**Student:** A neutron has just enough energy to excite a silicon-28 nucleus in a chip. All its energy is used up, so the nucleus should stay put. No recoil, no charge, no soft error.

**Lecturer:** Then where did the neutron's momentum go? Products at rest would carry none.

Let the neutron have mass $m$, speed $v$ and kinetic energy $E=\tfrac12mv^2$. The target is free, at rest and of mass $Am$, so $A$ is its mass in neutron masses. The collision raises its internal energy by $Q>0$, and one neutron leaves. Speeds are non-relativistic, and the excited nucleus is still given the mass $Am$. I claim that the recoil energy $E_R$, measured in the laboratory, obeys

$$\frac{AE(1-b)^2}{(1+A)^2}\le E_R\le\frac{AE(1+b)^2}{(1+A)^2},\qquad b=\sqrt{1-\frac{Q(1+A)}{AE}},$$

and that excitation requires $E\ge E_{\rm th}=Q(1+A)/A$.

**Student:** Prove it. I would have said the threshold was $Q$.

### First route: the centre-of-mass frame

**Lecturer:** The centre of mass moves at $V=v/(1+A)$. Seen from it, the neutron arrives at speed $v-V=AV$ and the nucleus at speed $V$. Their kinetic energy in this frame is

$$\tfrac12m(AV)^2+\tfrac12AmV^2=\tfrac12A(1+A)mV^2=\frac{A}{1+A}E .$$

That is the part of $E$ available for excitation. The rest belongs to the motion of the centre of mass, which momentum conservation keeps unchanged.

**Student:** So $Q$ has to fit into $AE/(1+A)$, not into $E$.

**Lecturer:** Yes, and that gives the threshold. After the collision the total momentum in this frame is still zero. If the nucleus leaves at speed $u$, the neutron leaves at $Au$ the opposite way, and energy conservation reads

$$\tfrac12A(1+A)mu^2=\frac{A}{1+A}E-Q .$$

Divide by the kinetic energy before the collision:

$$\frac{u^2}{V^2}=1-\frac{Q(1+A)}{AE}=b^2 .$$

So $u=bV$, and $u$ is real if and only if $E\ge E_{\rm th}$.

Now return to the laboratory by adding the velocity $V$ along the beam. If the nucleus leaves at angle $\theta$ to the beam in the centre-of-mass frame, then

$$E_R=\tfrac12AmV^2\,(1+b^2+2b\cos\theta)=\frac{AE}{(1+A)^2}\,(1+b^2+2b\cos\theta).$$

As $\cos\theta$ runs from $-1$ to $1$, the bracket runs from $(1-b)^2$ to $(1+b)^2$. That is the window.

**Student:** You changed frames twice. I'd like to see it without that.

### Second route: conservation laws in the laboratory

**Lecturer:** Then we stay in the laboratory. Let $\mathbf p$ be the incoming neutron momentum and $\mathbf P$ the recoil momentum, at angle $\varphi$ to the beam. The outgoing neutron has $\mathbf p'=\mathbf p-\mathbf P$, hence

$$p'^2=p^2+P^2-2pP\cos\varphi .$$

Energy conservation is

$$\frac{p^2}{2m}=\frac{p'^2}{2m}+\frac{P^2}{2Am}+Q .$$

Insert $p'^2$, then use $p=\sqrt{2mE}$ and $P=\sqrt{2AmE_R}$:

$$(1+A)E_R-2\sqrt{AEE_R}\,\cos\varphi+Q=0 .$$

Solve for the angle:

$$\cos\varphi=\frac{(1+A)E_R+Q}{2\sqrt{AEE_R}} .$$

The right side is positive, so what remains is to demand $\cos\varphi\le1$. With $x=\sqrt{E_R}$ this becomes

$$(1+A)x^2-2\sqrt{AE}\,x+Q\le0 .$$

The parabola opens upwards, so $x$ must lie between its roots

$$x_\pm=\frac{\sqrt{AE}\pm\sqrt{AE-(1+A)Q}}{1+A}=\frac{\sqrt{AE}}{1+A}(1\pm b).$$

Both are non-negative, so squaring keeps their order and gives the same window. Real roots require $AE\ge(1+A)Q$, which is the same threshold.

**Student:** That shows nothing lies outside the window. Could there be gaps inside?

**Lecturer:** Take any $x$ between the roots. The formula gives a $\cos\varphi$ between 0 and 1, so a recoil direction exists. Give the neutron $\mathbf p-\mathbf P$, and both conservation laws hold. Kinematics leaves no gaps.

### What each route assumes

**Student:** So are the two proofs really independent?

**Lecturer:** The methods are, but the physical model is shared: a free target at rest, two bodies before and after, non-relativistic kinetic energies, and an unchanged nuclear mass.

- **The first route** also assumes Galilean addition of velocities, and that $Q$ is an internal energy with the same value in both frames.
- **The second route** assumes momentum and energy conservation in the laboratory frame alone. It needs no transformation between frames.

### Silicon-28 at threshold

**Student:** Back to my nucleus, then. Put $E=E_{\rm th}$.

**Lecturer:** Then $b=0$, and the window closes to a single value:

$$E_R=\frac{AE_{\rm th}}{(1+A)^2}=\frac{Q}{1+A}.$$

Neutron and nucleus move on together at speed $V$. The neutron has $1/A$ of the nuclear mass, so it keeps $Q/[A(1+A)]$. The two energies add up to $Q/A=E_{\rm th}-Q$, as they must.

For numbers, take the silicon-28 atomic mass, 27.977 amu, as the target mass. Then $A=$ 27.74. For the excitation energy I use an assumed model level, $Q=$ 2 MeV. The energies that follow belong to this model.

| Quantity | Value |
|---|---|
| Threshold $E_{\rm th}$ | 2.072 MeV |
| Recoil energy $E_R$ | 69.6 keV |
| Outgoing neutron energy | 2.51 keV |

**Student:** Would an elastic hit at the same neutron energy do more?

**Lecturer:** It can. Set $Q=0$, so $b=1$, and the upper edge is $4AE/(1+A)^2$. At $E=E_{\rm th}$ that is 278 keV, four times the threshold recoil energy.

**Student:** And how much charge could the threshold recoil release?

**Lecturer:** We can bound it. Suppose that the recoil's kinetic energy alone pays for electron–hole pairs, and that each pair costs at least the band gap $E_g=$ 1.12 eV (compiled value at 300 K, Wing 2021). Then there are at most $E_R/E_g=$ 6.21 × 10⁴ pairs, with a charge of at most 9.96 × 10⁻¹⁵ C of either sign.

**Student:** One more objection. The excited nucleus is heavier by $Q/c^2$, and you ignored that.

**Lecturer:** Let's test the threshold relativistically. With $M=Am$, the square of the total energy minus $c^2$ times the square of the total momentum is the same in every inertial frame and is conserved. Before the collision it equals

$$(E+mc^2+Mc^2)^2-(E^2+2Emc^2)=(m+M)^2c^4+2EMc^2 .$$

At threshold the products are at rest in the centre-of-mass frame, so it also equals $[(m+M)c^2+Q]^2$. Equating the two gives

$$E_{\rm th}^{\rm rel}=Q\,\frac{1+A}{A}+\frac{Q^2}{2Mc^2}.$$

The relative shift is $Q/[2(m+M)c^2]=$ 3.7 × 10⁻⁵ for our model.

**Student:** Fine. But what if the neutron is slightly above threshold? Does the single value survive?

**Lecturer:** It spreads quickly. Write $E=(1+\delta)E_{\rm th}$. Then $b=\sqrt{\delta/(1+\delta)}$, and the width of the window is

$$\frac{4AEb}{(1+A)^2}=4\sqrt{\delta(1+\delta)}\;\frac{Q}{1+A}.$$

For $\delta=$ 0.01, the recoil energy lies between 57.0 keV and 85.0 keV. The width is 0.402 times the threshold recoil energy. For small $\delta$ it grows as $\sqrt\delta$, so a small excess in neutron energy opens a much larger relative spread in recoil energy.

The edge of the window is flat at its lowest point, where $E=E_{\rm th}$ and $E_R=Q/(1+A)$, so a small step up in $E$ already reaches well to both sides. The curve gives the lowest neutron energy that allows each recoil energy, with $A=$ 27.74 and $Q=$ 2 MeV held fixed. At a given $E$ above threshold, the allowed recoil energies lie between its two branches.

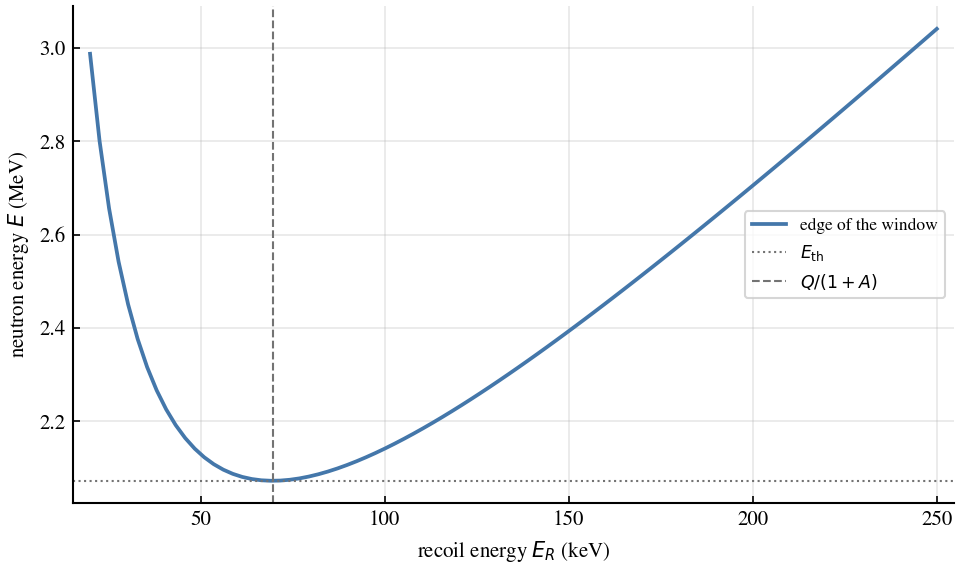

